# Reading gain, carrier speed and ionisation density from a low-gain avalanche sensor

A low-gain avalanche sensor converts a particle track into a gain current that first rises and then falls. The slope and the peak of this current, together with the sensor thickness and the charge from a twin sensor without gain, determine three parameters: the gain $G$, the drift speed $v$ and the number $n$ of electron–hole pairs per unit track length.

## Model and conventions

The model is a fully depleted silicon sensor of thickness $d$ between two wide, parallel electrodes. A thin gain layer lies at the face $x=0$. The premises are:

- A track normal to the faces creates $n$ pairs per unit length at $t=0$, uniformly over $0<x<d$.
- Electrons drift towards $x=0$ and holes towards $x=d$, both at the constant speed $v$.
- Each electron entering the gain layer becomes $G$ electrons at once. It thus creates $G-1$ new pairs. Holes start no multiplication.
- The gain layer is given zero thickness and touches its electrode, so the new electrons travel no distance.
- Trapping, recombination and diffusion are left out, and the readout response has been removed from the traces.

Currents are counted as positive magnitudes, and $q$ is the elementary charge. The weighting field of the parallel electrodes is $1/d$, so by the Shockley–Ramo theorem each moving carrier induces a current $qv/d$.

## From the track to the current

By time $t<d/v$, the electrons created at $x<vt$ have reached the gain layer. They number $nvt$ and have released $(G-1)nvt$ new holes. The first of these holes needs a time $d/v$ to cross the sensor, so all of them are still moving. The gain current is therefore

$$I_g(t)=(G-1)\,nvt\;\frac{qv}{d}=\frac{q(G-1)nv^2}{d}\,t,\qquad 0<t<\frac dv .$$

At $t=d/v$ the last primary electron arrives and the first gain hole leaves. From then on holes leave at the rate $(G-1)nv$ and none are added, so the current falls linearly to zero at $t=2d/v$. The slope $S$ of the rise and the peak $P$ are

$$S=\frac{q(G-1)nv^2}{d},\qquad P=q(G-1)nv .$$

At fixed $n$, $v$ and $G$, the slope scales as $(G-1)/d$, while the peak does not depend on $d$.

The primary carriers add their own current. At time $t<d/v$, $n(d-vt)$ electrons and equally many holes are still drifting, which gives

$$I_0(t)=2qnv\left(1-\frac{vt}{d}\right),\qquad Q_0=\int_0^{d/v}I_0\,dt=qnd .$$

A twin sensor with the same $d$, $v$ and $n$ but no gain layer delivers this current. Subtracting its trace from that of the avalanche sensor leaves $I_g$.

## The data

The following values were made for this exercise and rounded as readings are. The errors are standard uncertainties and are taken as independent.

| Quantity | Value | Uncertainty | Unit |
|---|---:|---:|---|
| Thickness $d$ | 20 | 0.5 | µm |
| Slope of the gain current $S$ | 83 | 2 | µA/ns |
| Peak of the gain current $P$ | 16.7 | 0.2 | µA |
| Charge of the twin $Q_0$ | 0.24 | 0.01 | fC |
| Charge of the gain current $Q_g$ | 3.4 | 0.1 | fC |

The first four readings enter the inversion. The fifth is kept for a test of the model.

## Inversion

Dividing $S$ by $P$ removes $q$, $n$ and $G$:

$$\frac SP=\frac vd\quad\Rightarrow\quad v=\frac{Sd}{P}.$$

The twin's charge gives the ionisation density:

$$n=\frac{Q_0}{qd}.$$

For the gain, form $P^2/S=q(G-1)nd=(G-1)Q_0$. Hence

$$G=1+\frac{P^2}{SQ_0}.$$

The thickness has dropped out of the gain. The data give

- $v$ = 99.4 µm/ns,
- $n$ = 74.9 pairs per µm,
- $G$ = 15.0.

The peak falls at $d/v=P/S$ = 201 ps.

## How the errors carry through

Let $r_P=u_P/P$ be the relative uncertainty of the peak, and define $r_S$, $r_Q$ and $r_d$ likewise for $S$, $Q_0$ and $d$. Taking logarithms of the formulas for $G-1$, $v$ and $n$ and differentiating gives, to first order,

$$\begin{aligned}
\frac{\delta G}{G-1}&=2\frac{\delta P}{P}-\frac{\delta S}{S}-\frac{\delta Q_0}{Q_0},\\
\frac{\delta v}{v}&=\frac{\delta S}{S}+\frac{\delta d}{d}-\frac{\delta P}{P},\\
\frac{\delta n}{n}&=\frac{\delta Q_0}{Q_0}-\frac{\delta d}{d}.
\end{aligned}$$

For independent data the squares add:

$$\begin{aligned}
u_G&=(G-1)\sqrt{4r_P^2+r_S^2+r_Q^2},\\
u_v&=v\sqrt{r_S^2+r_d^2+r_P^2},\\
u_n&=n\sqrt{r_Q^2+r_d^2}.
\end{aligned}$$

| Parameter | Inferred value | Standard uncertainty |
|---|---:|---:|
| $G$ | 15.0 | 0.8 |
| $v$ (µm/ns) | 99.4 | 3.7 |
| $n$ (1/µm) | 74.9 | 3.6 |

The largest of the three terms in $u_G$ comes from the twin's charge. A better reading of $Q_0$ therefore reduces the largest part of the gain error, whereas a better thickness measurement leaves that error unchanged.

The inferred parameters share data, so their errors are correlated. The relative covariance of $G-1$ and $v$ is $-(2r_P^2+r_S^2)$. It is negative because an error in $P$ or $S$ that raises one of them lowers the other.

## Testing the equal speeds

Now let electrons and holes have different constant speeds $v_e$ and $v_h$. New holes appear at the rate $(G-1)nv_e$, and each induces $qv_h/d$. The slope becomes

$$S=\frac{q(G-1)nv_ev_h}{d}.$$

The rise ends when the last electron arrives or the first gain hole leaves, whichever comes first. With $v_>$ the larger and $v_<$ the smaller speed, this happens at $d/v_>$, so that

$$P=\frac{Sd}{v_>}=q(G-1)nv_< .$$

Every gain hole crosses the full thickness, which gives $Q_g=q(G-1)nd$. The combination

$$\rho=\frac{SQ_g}{P^2}=\frac{v_>}{v_<}$$

thus measures the speed ratio without knowledge of $d$, $n$ or $G$. To first order its relative uncertainty is $\sqrt{r_S^2+r_g^2+4r_P^2}$, where $r_g$ is the relative uncertainty of $Q_g$.

The data give $\rho$ = 1.01 with a standard uncertainty of 0.05. The difference from 1 is smaller than this uncertainty, so the readings are consistent with equal speeds at that level.

## Carrying the result to another thickness

Consider a sensor of thickness $d'$ = 40 µm, taken as free of error, with the same $n$, $v$ and $G$. Its peak is again 16.7 µA. Inserting the inferred parameters into the slope formula gives

$$S'=\frac{q(G-1)nv^2}{d'}=S\,\frac{d}{d'},$$

which is 41.5 µA/ns. The readings $P$ and $Q_0$ have cancelled, so the uncertainty is

$$u_{S'}=S'\sqrt{r_S^2+r_d^2},$$

or 1.4 µA/ns. Treating the errors of $G$, $n$ and $v$ as independent would give 4.3 µA/ns instead. The covariances remove the excess, because the same readings enter several parameters with opposite signs. A prediction from the inferred parameters therefore has to carry their covariances, or be written directly in terms of the data as done here.

How does the gain current change when the sensor is made twice as thick? The plot shows $I_g(t)$ for the thicknesses $d$ = 20 µm and $d'$ = 40 µm, with $G$ = 15.0, $v$ = 99.4 µm/ns and $n$ = 74.9 pairs per µm held fixed. Both currents peak at 16.7 µA, but the thicker sensor reaches the peak at 402 ps instead of 201 ps, so its rise is half as steep.

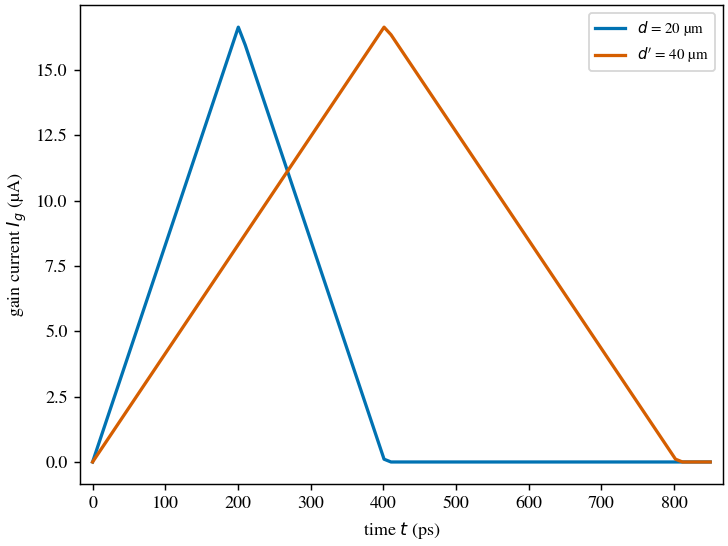

